\section*{How large is the ripple inside a multi-energy boron box in silicon?}

\subsection*{Question}

I am planning a box-shaped boron profile in silicon from several implants at different energies. Each implant has the same dose, 5 ions per nm$^2$, and the projected ranges are equally spaced by 100 nm. For a first model I take every implant to be a Gaussian in depth with the same straggle (standard deviation), for which I assume 40 nm.

Away from the two ends of the box, how far does the concentration swing about its mean? I would like a formula in terms of dose $Q$, straggle $s$ and spacing $d$, with a derivation I can check by a second method. I also need to know which spacing keeps the swing within $\pm$2\,\% of the mean.

\subsection*{Answer}

Measure the depth $x$ from the peak of one interior implant and continue the ladder to infinity on both sides. The concentration is then
\begin{equation}
N(x)=\sum_{m=-\infty}^{\infty}\frac{Q}{\sqrt{2\pi}\,s}\,
\exp\!\left[-\frac{(x-md)^2}{2s^2}\right].
\label{ladder}
\end{equation}
With the abbreviations
\begin{equation}
k=\frac{2\pi}{d},\qquad q=\exp\!\left(-\frac{2\pi^2s^2}{d^2}\right),\qquad 0<q<1,
\label{abbr}
\end{equation}
the result to be derived is
\begin{equation}
N(x)=\frac{Q}{d}\left[1+2\sum_{n=1}^{\infty}q^{n^2}\cos(nkx)\right].
\label{result}
\end{equation}
The mean is $Q/d$, and the leading relative ripple amplitude is $2q=2\exp(-2\pi^2s^2/d^2)$. By amplitude I mean half the peak-to-valley difference, divided by the mean.

\subsubsection*{Derivation 1: Fourier coefficients by unfolding the ladder}

The sum \eqref{ladder} and all its term-by-term derivatives converge uniformly on every bounded interval, so $N$ is smooth. Replacing $x$ by $x+d$ merely relabels the terms, so $N$ has period $d$. A smooth periodic function equals its Fourier series:
\begin{equation}
N(x)=\sum_{n=-\infty}^{\infty}c_n e^{inkx},\qquad
c_n=\frac1d\int_0^d N(x)e^{-inkx}\,dx .
\label{fourier}
\end{equation}
Insert \eqref{ladder} and substitute $x=x'+md$ in term $m$. Because $e^{-inkmd}=e^{-2\pi inm}=1$, the exponential keeps its form, while the integration interval moves to $[-md,\,(1-m)d]$. These intervals tile the whole axis, so the sum of integrals over one period becomes one integral over a single Gaussian. With $x'=su$,
\begin{equation}
c_n=\frac{Q}{d}\,\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-u^2/2}\cos(nksu)\,du ,
\label{unfold}
\end{equation}
where the sine part has dropped out by symmetry.

To evaluate the integral, define
\begin{equation}
J(b)=\int_{-\infty}^{\infty}e^{-u^2/2}\cos(bu)\,du .
\end{equation}
Differentiate with respect to $b$, use $-u\,e^{-u^2/2}=\frac{d}{du}e^{-u^2/2}$ and integrate by parts:
\begin{equation}
J'(b)=-\int_{-\infty}^{\infty}u\,e^{-u^2/2}\sin(bu)\,du=-b\,J(b).
\end{equation}
Since $J(0)=\sqrt{2\pi}$, the solution is $J(b)=\sqrt{2\pi}\,e^{-b^2/2}$. Setting $b=nks$ gives
\begin{equation}
c_n=\frac{Q}{d}\exp\!\left(-\frac{n^2k^2s^2}{2}\right)
=\frac{Q}{d}\exp\!\left(-\frac{2\pi^2n^2s^2}{d^2}\right)=\frac{Q}{d}\,q^{n^2}.
\end{equation}
The coefficients for $n$ and $-n$ are equal, so their exponentials combine into $2\cos(nkx)$. This is \eqref{result}.

\subsubsection*{Derivation 2: a shift into the complex plane}

This route replaces the integral \eqref{unfold} by a recurrence. The sum \eqref{ladder} converges uniformly on every bounded region of complex $x$, so $N$ is an entire function. It still has period $d$. It can therefore be written as a function of $w=e^{ikx}$ that is analytic for all $w\neq0$, and its Laurent series
\begin{equation}
N(x)=\sum_{n=-\infty}^{\infty}c_n w^n=\sum_{n=-\infty}^{\infty}c_n e^{inkx}
\label{laurent}
\end{equation}
converges for every complex $x$.

Now shift $x$ by $i\tau$ with $\tau=2\pi s^2/d$. For the Gaussian centred at $md$,
\begin{equation}
-\frac{(x+i\tau-md)^2}{2s^2}
=-\frac{(x-md)^2}{2s^2}-\frac{i\tau(x-md)}{s^2}+\frac{\tau^2}{2s^2}.
\end{equation}
Here $\tau/s^2=k$, so the middle term contributes the factor $e^{-ikx}e^{2\pi im}=e^{-ikx}$, which does not depend on $m$. The last term is $\tau^2/(2s^2)=2\pi^2s^2/d^2$ and contributes $q^{-1}$. Every member of the ladder thus acquires the same factor:
\begin{equation}
N(x+i\tau)=q^{-1}e^{-ikx}N(x).
\label{shift}
\end{equation}
Put \eqref{laurent} into both sides. On the left, $e^{-nk\tau}=q^{2n}$ because $k\tau=4\pi^2s^2/d^2$. On the right, the factor $e^{-ikx}$ lowers each index by one. Since Laurent coefficients are unique,
\begin{equation}
q^{2n}c_n=q^{-1}c_{n+1}
\quad\Longrightarrow\quad
c_{n+1}=q^{2n+1}c_n .
\end{equation}
As $(n+1)^2-n^2=2n+1$, the solution for all positive and negative integers $n$ is $c_n=q^{n^2}c_0$.

One constant remains, and dose conservation fixes it. The parts of all the Gaussians that lie within one period fit together to form one complete Gaussian, so one period contains the dose $Q$. Hence $c_0$, the mean of $N$, is $Q/d$. Pairing $n$ with $-n$ again gives \eqref{result}.

\subsubsection*{From the series to the ripple amplitude}

To locate the extrema, apply the Jacobi triple product, valid for $0<q<1$:
\begin{equation}
\frac{N(x)\,d}{Q}=\prod_{l=1}^{\infty}\left(1-q^{2l}\right)
\left(1+2q^{2l-1}\cos kx+q^{4l-2}\right).
\end{equation}
Every factor is positive, and each second bracket increases with $\cos kx$. The maxima therefore lie at the implant peaks and the minima midway between them. Subtracting the series at $x=d/2$ from that at $x=0$ cancels the even harmonics and leaves
\begin{equation}
A=\frac{N(0)-N(d/2)}{2Q/d}=2\left(q+q^9+q^{25}+\cdots\right)
=2q\left(1+q^8+q^{24}+\cdots\right).
\label{amplitude}
\end{equation}
The powers in the last bracket after the 1 are distinct positive multiples of 8, so the relative correction to $A\simeq2q$ is at most $q^8/(1-q^8)$.

For your model the numbers are:
\begin{itemize}
\item mean concentration: 0.0500 nm$^{-3}$;
\item leading ripple amplitude: 8.50\,\% of the mean;
\item concentration at a peak: 0.0543 nm$^{-3}$;
\item concentration midway between peaks: 0.0458 nm$^{-3}$.
\end{itemize}

This ripple exceeds your limit. Setting $2q=\rho$, where $\rho$ is the permitted amplitude, and solving for the spacing gives
\begin{equation}
d=\pi s\sqrt{\frac{2}{\ln(2/\rho)}} .
\end{equation}
For $\rho=$ 2\,\% the largest spacing is 82.8 nm. To keep the same mean concentration, the dose per implant must scale with $d$, which makes it 4.14 ions per nm$^2$.

The leading ripple amplitude $2q$, as a percentage of the mean, is plotted against the spacing $d$ for a fixed straggle of 40 nm. It rises steeply with spacing, crossing the permitted 2\,\% at 82.8 nm and reaching 8.50\,\% at the planned 100 nm.

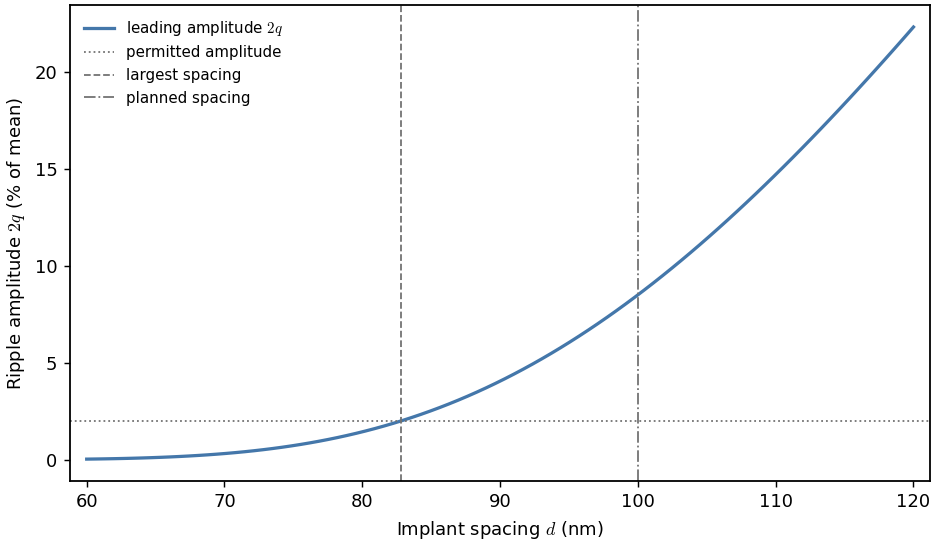

\subsubsection*{What each route assumes}

\textbf{Both routes} assume that the implants add independently, that each is Gaussian, and that $Q$, $s$ and $d$ are the same throughout an infinite ladder. The numbers above belong to this model with its assumed straggle.

The infinite ladder can be checked for a real box. Take an implant with a neighbour on each side and look within $d/2$ of its peak. At worst, all implants beyond those neighbours are missing. Their centres are then at least $3d/2$ away, which is more than $s$, so their tails are convex there. The sum of these tails is even in $x$ and hence largest at $x=\pm d/2$. With your original spacing it amounts to 0.088\,\% of the mean, which bounds the error from cutting off the ladder.

\textbf{Derivation 1} assumes that the smooth periodic sum equals its Fourier series and that summation and integration may be exchanged. The rapid decay of the Gaussian secures both. The Gaussian shape determines the coefficients through the integral $J(b)$.

\textbf{Derivation 2} assumes that the profile can be continued to complex depth and that its Laurent coefficients are unique. The Gaussian shape enters through the shift rule \eqref{shift}, where completing the exponent gives the same factor for every implant. The integral $J(b)$ is not needed; the normalisation comes from the dose in one period.